# Prediction: the teal curve without its slowest exponential

The black points are a model coupling between spins on a chain, falling as $r^{-3}$. The teal curve imitates it with four terms of the form $c\,\lambda^{r-1}$, where $c$ is a term's strength at $r=1$ and $\lambda$ is the factor by which it shrinks per site. These terms were fitted only at distances 1 to 13. Suppose the slowest one is deleted and the other three are left exactly as they are. What would be drawn?

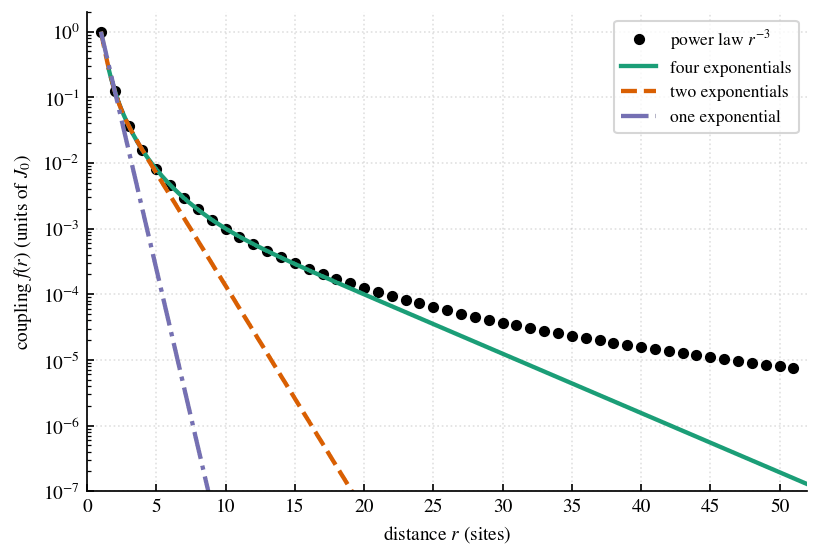

**Finding the hidden term.** Beyond about $r=20$ the teal curve is straight. On a logarithmic axis, that means a single exponential is left, and its slope gives $\lambda$. The line passes $10^{-4}$ at $r\approx20$. Find where it passes $10^{-6}$ and call the horizontal distance between the two crossings $\Delta$. Then

$$\lambda=10^{-2/\Delta}\approx0.81 .$$

The same line, continued to the left beneath the curve, tells how much this term contributes where the others still matter. Ten sites back, at $r=10$, it has the height

$$\frac{10^{-4}}{0.81^{10}}\approx8\times10^{-4}.$$

Compare this with the full teal height there: the slow term supplies about four fifths of it. Continued to $r=1$, the line reaches only about $5\times10^{-3}$, half a percent of the total coupling.

**The prediction.** With the slow term deleted:

- **At $r=1$**, the curve starts where it does now, to within the thickness of the line.
- **At $r=5$**, it loses about $2.4\times10^{-3}$, which puts it slightly *below* the orange dashed curve.
- **At $r=10$**, it drops by a factor of about five, to roughly $2\times10^{-4}$, and now lies *above* the orange curve. The two must therefore cross in between.
- **Farther out**, it becomes straight again, but much steeper. The next-slowest term has $\lambda=0.53$, so the remaining fall from $2\times10^{-4}$ to $10^{-7}$ takes

$$\frac{\log_{10}2000}{\log_{10}(1/0.53)}\approx12\ \text{sites}.$$

The new curve should leave the bottom of the frame near $r=22$, a few sites to the right of the orange one.

So three exponentials would do little better at long range than the two already drawn. This holds because the three are not readjusted: a new fit would change their strengths and decay factors to recover part of the lost tail.

The deletion also shows how the work is shared in the original curve. A term that is almost absent between neighbouring spins carries most of the coupling ten sites away, and its decay factor can be read most cleanly where the curve has already left the black points.